Power-law decay of escapes under random-pattern test

Premises for all problems

(A) The number of faults on a die is Poisson distributed with mean λ > 0. The yield Y is the probability that a die has no fault, so Y = exp(−λ).

(B) Each fault has a detectability p, the probability that one random pattern exposes it. The detectabilities are drawn independently from the beta density

f(p) = p^(u−1) (1 − p)^(w−1) / B(u, w), 0 < p < 1,

where u > 0, w > 0 and B(u, w) = Γ(u)Γ(w)/Γ(u + w).

(C) Given the detectabilities, exposure events are independent from pattern to pattern and from fault to fault.

(D) A die passes the test if none of its faults is exposed, and fails otherwise. A fault-free die therefore passes.

The uncovered fraction q(N) is the probability that a fault remains unexposed after N patterns; the fault coverage is 1 − q(N). An escape is a faulty die that passes. The defect level DL is the probability that a die which has passed is faulty, and ppm means parts per million. Probabilities are averages over dies and over patterns. The sign ~ means that the ratio of the two sides tends to 1 in the stated limit.

Problem 1. The uncovered fraction

(a) Find q(N) in closed form.
(b) Compare it with the uncovered fraction of a population in which every fault has the mean detectability.
(c) Evaluate both for u = w = 1.

Solution

(a) By (C), a fault of detectability p survives N patterns with probability (1 − p)^N. Averaging over (B) gives another beta integral:

q(N) = ∫₀¹ (1 − p)^N f(p) dp = B(u, w + N)/B(u, w).

On writing both beta functions with gamma functions, Γ(u) cancels:

q(N) = C Γ(w + N)/Γ(u + w + N), with C = Γ(u + w)/Γ(w). (1)

For N = 0 this gives q = 1, as it must before any pattern is applied.

(b) The mean detectability is

m = B(u + 1, w)/B(u, w) = u/(u + w).

For N ≥ 1 the function (1 − p)^N is convex in p on the unit interval. Jensen's inequality then gives

q(N) ≥ (1 − m)^N. (2)

A calculation that gives every fault the mean detectability thus cannot overestimate the uncovered fraction.

(c) For u = w = 1 the density is uniform, C = 1 and m = 1/2. Equation (1) gives q(N) = N!/(N + 1)! = 1/(N + 1), whereas the right side of (2) is 2^(−N). The two populations have the same mean, but one is covered as a power of N and the other exponentially.

Problem 2. The faults that are left

Find the density of p among the faults that have survived N patterns. Find the probability h(N) that the next pattern exposes such a fault, and use it to write q(N) as a product.

Solution

By Bayes' theorem the density among the survivors is the original density, weighted by the survival probability and normalised:

f_N(p) = (1 − p)^N f(p)/q(N) = p^(u−1) (1 − p)^(w+N−1)/B(u, w + N).

This is again a beta density. Testing leaves u unchanged and raises w to w + N. The probability that the next pattern exposes a survivor is the mean of this density:

h(N) = u/(u + w + N). (3)

A fault survives N + 1 patterns if it survives the first N and then one more, so q(N + 1) = q(N)[1 − h(N)]. Starting from q(0) = 1,

q(N) = ∏ (w + j)/(u + w + j), j = 0, 1, …, N − 1.

The recurrence Γ(x + 1) = xΓ(x) turns this product into (1). Equation (3) shows why the decay slows down: the easy faults are removed first, and the chance that a further pattern exposes one of the remaining faults falls as u/N for large N.

Problem 3. The power law

(a) Find the behaviour of q(N) for N → ∞ at fixed u and w.
(b) In the same limit, find the share of the uncovered faults that have p > s/N, where s > 0 is fixed.
(c) Bound the contribution to q(N) of the faults with p above a fixed value p_c > 0.

Solution

(a) Substitute p = t/N in the integral for q(N):

N^u q(N) = [1/B(u, w)] ∫₀^N t^(u−1) (1 − t/N)^(N+w−1) dt. (4)

At fixed t the last factor tends to exp(−t). For N ≥ 2 its exponent is at least N/2, and 1 − t/N ≤ exp(−t/N). The integrand is therefore bounded by t^(u−1) exp(−t/2), which is integrable because u > 0. By the dominated convergence theorem the integral tends to Γ(u). Since Γ(u)/B(u, w) = C,

q(N) ~ q∞(N) = [Γ(u + w)/Γ(w)] N^(−u). (5)

The exponent is u, the parameter that governs f near p = 0. The parameter w enters the prefactor.

(b) The condition p > s/N changes the lower limit in (4) from 0 to s. The same bound applies to the integrand, so the share tends to

G(s) = [1/Γ(u)] ∫ₛ^∞ t^(u−1) exp(−t) dt. (6)

Thus Np has, among the survivors, a limiting gamma distribution of shape u and unit scale. The faults that remain after N patterns have detectabilities on the scale 1/N.

(c) Each such fault survives with probability at most (1 − p_c)^N, and these faults make up at most the whole population. Their contribution is at most (1 − p_c)^N, which falls faster than any power of N. The power law (5) therefore comes from the premise that the density extends down to p = 0.

Problem 4. How large N must be

Let 0 < u ≤ 1, u + w ≥ 1 and N ≥ 1. Using the convexity of ln Γ, prove that

1 − uw/N ≤ q(N)/q∞(N) ≤ 1. (7)

Solution

Put x = N + w, so that q = CΓ(x)/Γ(x + u). The point x + u is the weighted mean of x and x + 1 with weights 1 − u and u. Convexity gives

Γ(x + u) ≤ Γ(x)^(1−u) Γ(x + 1)^u = x^u Γ(x).

The point x + 1 is the weighted mean of x + u and x + u + 1 with weights u and 1 − u. Hence

xΓ(x) ≤ Γ(x + u)^u Γ(x + u + 1)^(1−u) = (x + u)^(1−u) Γ(x + u).

The two inequalities enclose the uncovered fraction:

C x^(−u) ≤ q ≤ C x^(−u) (1 + u/x)^(1−u).

Divide by q∞ = C N^(−u). The lower bound becomes (1 + w/N)^(−u). This is a convex function of w/N and lies above its tangent at zero, which is 1 − uw/N.

The upper bound becomes (1 − w/x)^u (1 + u/x)^(1−u). Applying 1 + y ≤ exp(y) to each bracket shows that it is at most exp[−u(u + w − 1)/x], and this is at most 1 because u + w ≥ 1. This proves (7).

Under these conditions the power law never lies below q, and q falls short of it by a fraction of at most δ once N ≥ uw/δ.

Problem 5. From uncovered faults to the defect level

(a) Find the pass probability Y_a(N) and the defect level in terms of Y and q(N).
(b) Find the defect level for large N.
(c) Bound the error of that result under the conditions of Problem 4.

Solution

(a) By (B) and (C), the faults on a die survive independently, each with probability q. A die with n faults passes with probability q^n. Summing over the Poisson distribution,

Y_a = Σ exp(−λ) (λq)^n/n! = exp[−λ(1 − q)] = Y^(1−q), (8)

where n runs from 0 to ∞. The term n = 0 is the probability Y that the die is fault-free and passes. A passing die is therefore good with probability Y/Y_a, and

DL = 1 − Y/Y_a = 1 − Y^q = 1 − exp(−λq). (9)

The Y in this formula is the fault-free fraction, which is smaller than the pass fraction Y_a.

(b) Put z = λq. For z ≥ 0, Taylor's theorem gives

z − z²/2 ≤ 1 − exp(−z) ≤ z.

By (5), z tends to zero as N → ∞, so DL ~ λq. With λ = −ln Y,

DL ~ D∞(N) = (−ln Y) [Γ(u + w)/Γ(w)] N^(−u). (10)

This limit holds for all u > 0 and w > 0 under (A) to (D). Lowering D∞ by a factor of 10 takes 10^(1/u) times as many patterns.

(c) Write r = q/q∞, so that z = rD∞. The inequalities for the exponential become

r − r²D∞/2 ≤ DL/D∞ ≤ r.

By (7), r lies between 1 − uw/N and 1. Therefore

1 − ε ≤ DL/D∞ ≤ 1, with ε = uw/N + D∞/2. (11)

The first term of ε comes from replacing the gamma functions by a power, and the second from linearising the exponential. A test length chosen with (10) is on the safe side, since DL ≤ D∞.

Problem 6. The exponent from pass fractions

The pass probabilities after N, bN and b²N patterns are known, where b > 1 is an integer. Show that for large N they determine u and the defect level after b²N patterns, without knowledge of Y or w.

Solution

By (8), ln Y_a = −λ + λq. The constant −λ drops out of the differences

Δ₁ = ln[Y_a(N)/Y_a(bN)] = λ[q(N) − q(bN)],

Δ₂ = ln[Y_a(bN)/Y_a(b²N)] = λ[q(bN) − q(b²N)].

Inserting (5),

Δ₁ ~ λC N^(−u) (1 − b^(−u)),

Δ₂ ~ λC N^(−u) b^(−u) (1 − b^(−u)).

The ratio Δ₁/Δ₂ tends to b^u. The second relation can also be written as Δ₂ ~ (b^u − 1) D∞(b²N). Hence

u ~ ln(Δ₁/Δ₂)/ln b, DL(b²N) ~ Δ₂²/(Δ₁ − Δ₂). (12)

The second formula is the sum of the geometric series Δ₂(b^(−u) + b^(−2u) + …). It adds up the losses that all further extensions of the test by the factor b would reveal.

Problem 7. Comparator faults

An equality comparator for two k-bit words consists of k XNOR gates, one for each bit pair, which feed an AND gate. The output of the AND gate is observed. All input bits are independent and equally likely to be 0 or 1.

(a) Find the detectability of the output stuck at 0, and of one XNOR output stuck at 1, each as a single fault.
(b) Define the effective width of any fault as −log₂ p. For the density (B), find the share of faults whose effective width is at least k, for large k, and interpret u.

Solution

(a) Each bit pair agrees with probability 1/2, independently of the others. The output stuck at 0 is exposed when the correct output is 1, that is, when all k pairs agree. So p = 2^(−k).

An XNOR output stuck at 1 changes the observed output when its own pair differs and the other k − 1 pairs agree. So p = (1/2) · 2^(−(k−1)) = 2^(−k) again.

Both faults have effective width k. Each survives N patterns with probability (1 − 2^(−k))^N, and the mean number of patterns up to its first exposure is 1/p = 2^k.

(b) Let F(p) be the share of faults with detectability at most p. As p → 0, the factor (1 − p)^(w−1) in the density tends to 1, so

F(p) ~ p^u/[u B(u, w)] = C p^u/Γ(u + 1).

The share with effective width at least k is then

F(2^(−k)) ~ C 2^(−uk)/Γ(u + 1). (13)

Each additional bit multiplies this share by 2^(−u), which gives u its meaning in terms of the circuit. Comparison with (5) yields q(N) ~ Γ(u + 1) F(1/N). The uncovered fraction is thus proportional to the share of faults wider than log₂ N. Doubling the test length moves that boundary by one bit and multiplies q∞ by 2^(−u).

Problem 8. A processor with hard-to-detect comparator faults

A model processor obeys (A) to (D). Its comparator faults form the tail of f at small p, with the effective width treated as a continuous variable without an upper limit. The assumed parameters are Y = 0.8, u = 0.4 and w = 20, and an assumed rate of 10⁸ patterns per second. All results below belong to this model. The target defect level is D* = 100 ppm, and the time allowed for random patterns is 1 s.

(a) Tabulate q, DL, D∞ and ε for N = 100, 10⁴, 10⁶ and 10⁸.
(b) Apply (12) to the model's pass probabilities at the last three lengths.
(c) Find a test length that meets the target. Compare it with the length predicted from the mean detectability.
(d) Find the probability that a fault of Problem 7(a), in a comparator of assumed width 32 bits, survives the allowed time.
(e) The random test of the allowed length is supplemented by deterministic patterns. Assume that they expose every fault of effective width at least k and no other fault. Find the largest integer k that meets the target, the resulting defect level, and the share of all faults that these patterns must address.

Solution

(a) The constants are λ = −ln Y = 0.2231, C = 3.295 and m = 0.0196. By (13), each further bit of effective width multiplies the share of faults in the tail by 0.758. Equation (10) reads

D∞ = 0.7352 N^(−0.4).

Equations (1), (9), (10) and (11) give:

N = 100: q = 0.4859, DL = 0.1028, D∞ = 0.1165, ε = 0.14
N = 10⁴: q = 0.08269, DL = 0.01828, D∞ = 0.01847, ε = 0.010
N = 10⁶: q = 0.01312, DL = 0.002922, D∞ = 0.002927, ε = 0.0015
N = 10⁸: q = 0.002079, DL = 4.638 × 10⁻⁴, D∞ = 4.639 × 10⁻⁴, ε = 2.3 × 10⁻⁴

The parameters satisfy the conditions of Problem 4, so in each row DL lies between (1 − ε)D∞ and D∞. The last row corresponds to the allowed time. Its defect level of 464 ppm is above the target.

(b) By (8), the three pass probabilities are 0.814899, 0.802345 and 0.800371, with b = 100. They give Δ₁ = 0.01553 and Δ₂ = 0.002463. Equation (12) returns u ≈ 0.3998 and DL ≈ 464.4 ppm, against the model's values of 0.4 and 463.8 ppm.

(c) Setting D∞ = D* gives

N* = (λC/D*)^(1/u) = 4.63 × 10⁹.

By (11), any N ≥ N* meets the target. Applying N* patterns takes 46.3 s, which exceeds the allowed time. A further tenfold reduction of D∞ would multiply this time by 316.

By (9), the target is equivalent to λq ≤ z*, where z* = −ln(1 − D*). If every fault had the detectability m, equality would be reached at

N = ln(z*/λ)/ln(1 − m) ≈ 389.

At that length the beta population has a defect level of 6.42 percent. The mean detectability thus gives a test far too short for the target.

How many random patterns does the model processor need to reach the target? The figure shows DL and the power law D∞ against N on logarithmic axes, for Y = 0.8, u = 0.4 and w = 20: DL starts near 1 − Y and approaches the straight line of slope −u from below once N is well above uw. It is still far above the target at the 389 patterns predicted from the mean detectability, and reaches 100 ppm only near N* = 4.63 × 10⁹, beyond the 10⁸ patterns that the allowed time permits.

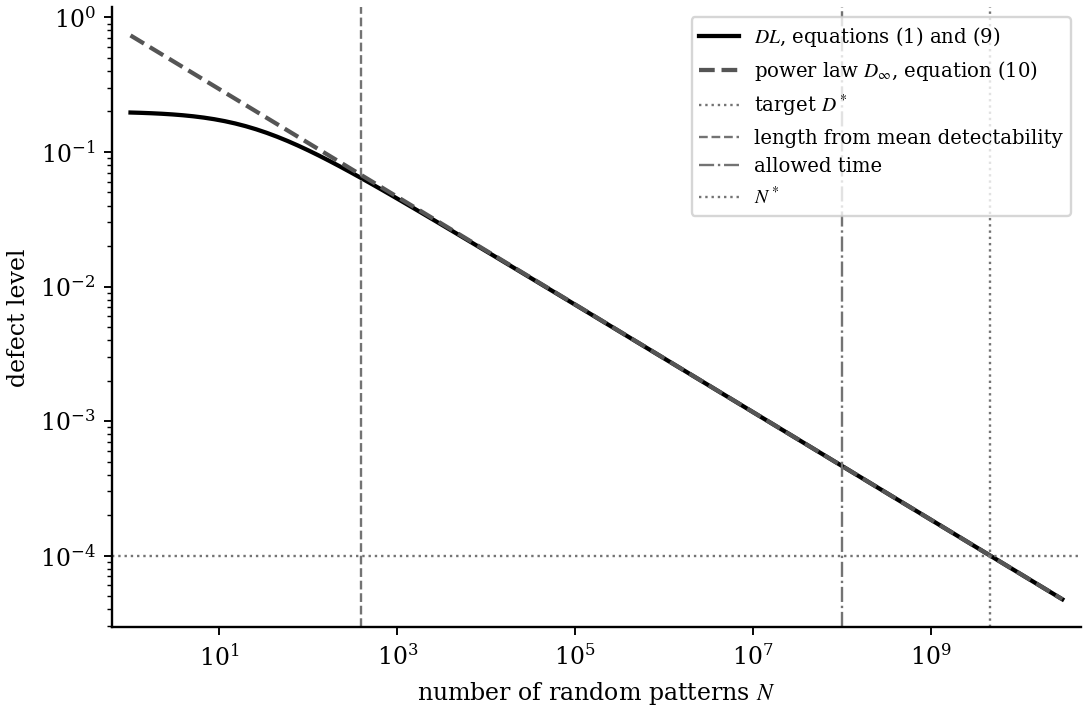

(d) With N = 10⁸ and a width of 32 bits, the survival probability (1 − 2^(−k))^N is 0.977. The mean time to the first exposure of this fault is 42.9 s.

(e) A fault now remains uncovered if it has p > 2^(−k) and survives the random patterns. The probability of this is

q_r(k) = ∫ (1 − p)^N f(p) dp, taken from p = 2^(−k) to 1. (14)

Faults still survive independently, so (9) holds with q_r in place of q. By (5) and (6), q_r ≈ q∞ G(s) for large N, with s = N · 2^(−k). The target then requires

G(s) ≤ z*/D∞ = 0.216.

G decreases with s and reaches this value at s = 0.597. The condition becomes k ≤ log₂(N/s) = 27.32, which points to k = 27.

Numerical integration of (14) confirms the choice. It gives DL = 79.8 ppm for k = 27, below the target, and DL = 145 ppm for k = 28, above it. Since q_r increases with k, no larger threshold meets the target.

By (13), the faults of effective width at least 27 bits are 0.208 percent of all faults. By (6), they make up 82.8 percent of those that the random test leaves uncovered. Exposing them with deterministic patterns lowers the defect level of the model processor from 464 ppm to 79.8 ppm with 1 s of random patterns, whereas random patterns alone need about 46 s to reach 100 ppm.